HARMONIC ERROR BOUND FOR FITTED POINT-CHARGE EMBEDDING

STATEMENT

Let φ_true be the electrostatic potential of a full system and φ_emb that of a cluster embedded in point charges. Both potentials vanish at infinity, and all charges are fixed and interact through Coulomb's law with ε₀. The error is

D(r) = φ_true(r) − φ_emb(r).

Charges that occur identically in both descriptions cancel from D. The remaining sources are finitely many point charges σ_j at distances r_j from the cluster centre. A true charge enters with its own sign, a fitted charge with the opposite sign. Let R be the smallest r_j, fitted charges included, and let the cluster fill a ball of radius a < R.

(A) Surface bound. For |r| ≤ a, |D(r)| is at most the maximum of |D| on the sphere |r| = a.

(B) Multipole bound. If the interior multipoles of D vanish for l = 0, …, L, then for r = |r| < R

|D(r)| ≤ Σ_j |σ_j| / [4πε₀(r_j − r)] · (r/r_j)^(L+1) ≤ S / [4πε₀(R − r)] · (r/R)^(L+1),   (1)

with S = Σ_j |σ_j|. For fixed sources the error is therefore of order (r/R)^(L+1) as r → 0. Both R and S contain the fitted charges.

(C) Charges on one line. Let a true charge Q at distance Z > a be replaced by L + 1 fitted charges q_k at distinct distances z_k > a on the same ray from the centre, with z_k ≠ Z. Matching l = 0, …, L then fixes the charges, and the largest error in the cluster is |D_a|, where

D_a = Q / [4πε₀(Z − a)] · (a/Z)^(L+1) · F,  F = Π_k (z_k − Z)/(z_k − a).   (2)

It occurs at the point of the cluster edge that faces the charges.

SETTING

The cluster is centred on a surface site of an anatase TiO₂ slab whose surface normal is the c axis. The lattice constant is c = 9.5143 Å (room temperature, compiled value listed by Horn 1972). Depth z is measured from the cluster centre into the slab. The cluster radius is assumed to be a = 5 Å.

The lattice ions are the same in both descriptions and cancel from D. A remote charged defect is modelled by a point charge Q = +2 e, an assumed value, directly below the centre at depth Z = 4c = 38.1 Å. It is to be represented by three fitted charges no deeper than 3c, so L = 2. A fitted charge that falls on a lattice ion is added to the charge of that ion. The part of the ball above the surface contains no source of D, so the statement covers it too. The errors below belong to this fixed-charge model.

WRONG ATTEMPT: ITS CONCLUSION IS FALSE

The fitted charges are put close to the cluster, at assumed depths of 6, 6.5 and 7 Å. The three matching conditions

Σ_k q_k / z_k^(l+1) = Q / Z^(l+1),  l = 0, 1, 2,   (3)

are solved and give q = 15.4, −39.7 and 25.2 e. The attempt then argues:

"The multipoles agree through l = 2. The source lies at distance Z. Hence the error in the cluster is at most

Q / [4πε₀(Z − a)] · (a/Z)³ = 1.98 mV."   ✗ WRONG

SYMPTOM

Coulomb's law can be summed directly at the edge point z = a. The remote charge gives 0.871 V there, and the three fitted charges give 21.6 V. The difference is D_a = −20.7 V, which violates the claimed bound by a factor of 1.05 × 10⁴. At this point the fit does more harm than leaving the remote charge out.

A check at the centre does not reveal this, because the l = 0 condition makes D(0) = 0. At half the cluster radius on the same ray, D is −0.115 V. Statement (A) places the decisive check on the surface of the cluster.

A second symptom is the size of the charges: a source of 2 e has been replaced by charges whose magnitudes add up to 80.2 e.

FAULTY LINE

The faulty line is "The source lies at distance Z." The function D has four sources, and the nearest is a fitted charge at 6 Å. Matching removes the terms l ≤ 2 of the difference. The terms l ≥ 3 of the fitted charges remain, and the attempt bounded those of Q alone.

MENDED DERIVATION

Proof of (A). Away from its sources the potential of a point charge satisfies Laplace's equation. D is a finite sum of such potentials with all sources at r_j ≥ R, so it is harmonic for |r| < R and continuous on |r| ≤ a. The maximum principle, applied to D and to −D, gives (A).

Proof of (B). Let γ_j be the angle between r and the position of source j. For r < r_j

1/|r − r_j| = Σ_l r^l / r_j^(l+1) · P_l(cos γ_j).

Matching makes the sum over j vanish for each l ≤ L. In the remaining terms |P_l| ≤ 1, and the geometric series gives

Σ_{l>L} r^l / r_j^(l+1) = (r/r_j)^(L+1) / (r_j − r).

Multiplication by |σ_j|/(4πε₀) and summation over j yield the first bound in (1). The right-hand side of the series decreases as r_j grows, so replacing each r_j by R yields the second.

Proof of (C). Set X = 1/Z, x_k = 1/z_k, W = QX and w_k = q_k x_k. Conditions (3), taken for l = 0, …, L, become Σ_k w_k x_k^l = W X^l. Hence Σ_k w_k p(x_k) = W p(X) for each polynomial p of degree at most L. Choosing for p the Lagrange polynomial that is 1 at x_k and 0 at the other nodes gives w_k, and in terms of distances

q_k = Q (z_k/Z)^(L+1) Π_{i≠k} (Z − z_i)/(z_k − z_i).   (4)

At the edge point, 4πε₀D_a = W/(1 − Xa) − Σ_k w_k/(1 − x_k a). The last sum equals W P(X), where P is the polynomial of degree at most L that agrees with 1/(1 − xa) at all x_k. The polynomial 1 − (1 − xa)P(x) has degree at most L + 1, vanishes at all x_k and equals 1 at x = 1/a. It is therefore a^(L+1) Π_k (x − x_k)/(1 − x_k a), and so

4πε₀D_a = W a^(L+1) Π_k (X − x_k) / [(1 − Xa) Π_k (1 − x_k a)].   (5)

Returning to distances gives (2).

It remains to show that this is the maximum. Expand (5) in powers of a: D_a = Σ_{l>L} d_l a^l. Since X and all x_k are positive, 1/[(1 − Xa) Π_k (1 − x_k a)] has positive coefficients. All d_l thus share the sign of Q Π_k (X − x_k). At distance r ≤ a and angle θ from the ray, D = Σ_{l>L} d_l r^l P_l(cos θ), whose magnitude is at most Σ_{l>L} |d_l| a^l = |D_a|. This proves (C).

WHAT THE FACTOR F SAYS

The wrong attempt amounts to setting |F| = 1. A factor of F has magnitude below 1 when z_k > (Z + a)/2. Fitted charges that all lie beyond this midpoint therefore keep the error below the value claimed in the attempt. As a fitted charge approaches the cluster edge, z_k → a with the other distances fixed, |F| grows without limit.

HUGE CHARGES FROM A CROWDED FIT

Distance alone does not make a fit safe. Put the fitted charges at z_k = d + s_k δ, with fixed distinct numbers s_k and fixed d > a, d ≠ Z. The denominator of (4) contains L factors proportional to δ, so |q_k| grows as δ^(−L) when δ → 0. Meanwhile F tends to the finite value [(d − Z)/(d − a)]^(L+1). A small matching error can thus hide huge charges of alternating sign.

Their harm appears when the charges are inexact. If each q_k has a relative error of at most η, the potential in the cluster changes by at most

T = η Σ_k |q_k| / [4πε₀(z_k − a)].   (6)

This follows from the triangle inequality and |r − r_k| ≥ z_k − a. The value T is reached at the edge point when all the charge errors have magnitude η|q_k| and the same sign. That sign can be chosen so that the change adds to D_a, so the largest possible error is |D_a| + T.

SIZE OF THE ERROR IN THE ANATASE SETTING

Take an assumed relative charge error η = 0.0001. Three arrays are compared.

Near array, depths 6, 6.5 and 7 Å:
  Σ|q_k| = 80.2 e
  |D_a| = 2.07 × 10⁴ mV
  T = 78.3 mV

Crowded array, assumed depths 2.9c, 2.95c and 3c:
  Σ|q_k| = 708 e
  |D_a| = 0.160 mV
  T = 44.2 mV

Spread array, depths 2c, 5c/2 and 3c:
  Σ|q_k| = 9.72 e
  |D_a| = 0.823 mV
  T = 0.686 mV

The near array fails through its position. The crowded array has the smallest |D_a| of the three, yet its charge errors spoil it. The spread array has the smallest total, |D_a| + T = 1.51 mV. Its charges are 0.750, −3.91 and 5.06 e, and the first bound in (1) gives 60.4 mV for its matching error. That bound is larger than |D_a| because it adds magnitudes and discards the cancellation between sources.

The step from the crowded to the spread array is drawn here as a continuous change of the spacing δ, with fitted charges at 3c − 2δ, 3c − δ and 3c, and with Q = +2 e, Z = 4c, a = 5 Å and η = 0.0001 held fixed. As δ grows, T falls while |D_a| rises, and their sum is smallest close to the spacing c/2 of the spread array.

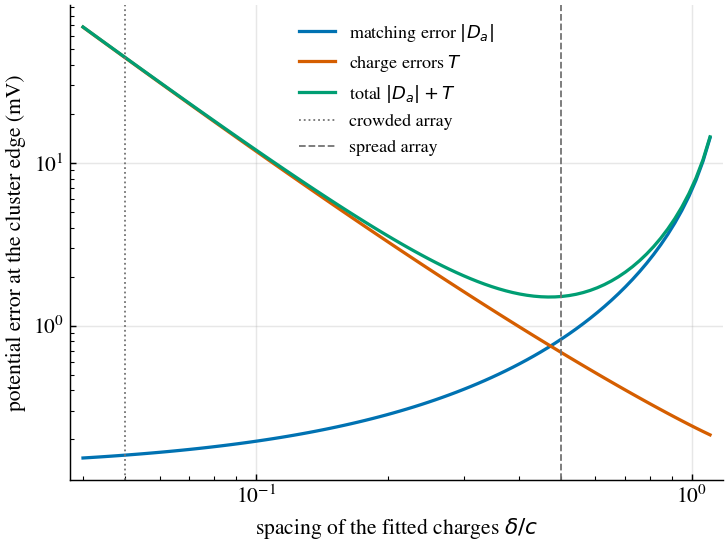

The mended answer for the near array is a largest matching error of 20.7 V, in place of the claimed 1.98 mV. For an electron at the edge point, the potential energy in the full system lies 20.7 eV above that in the near-array embedding. With the spread array the corresponding difference, for unperturbed charges, is 0.823 meV.

RULE

Compute R and S from all sources of D, fitted charges included. Keep the fitted charges away from the cluster and apart from one another, limit Σ|q_k|, and test the potential on the cluster surface.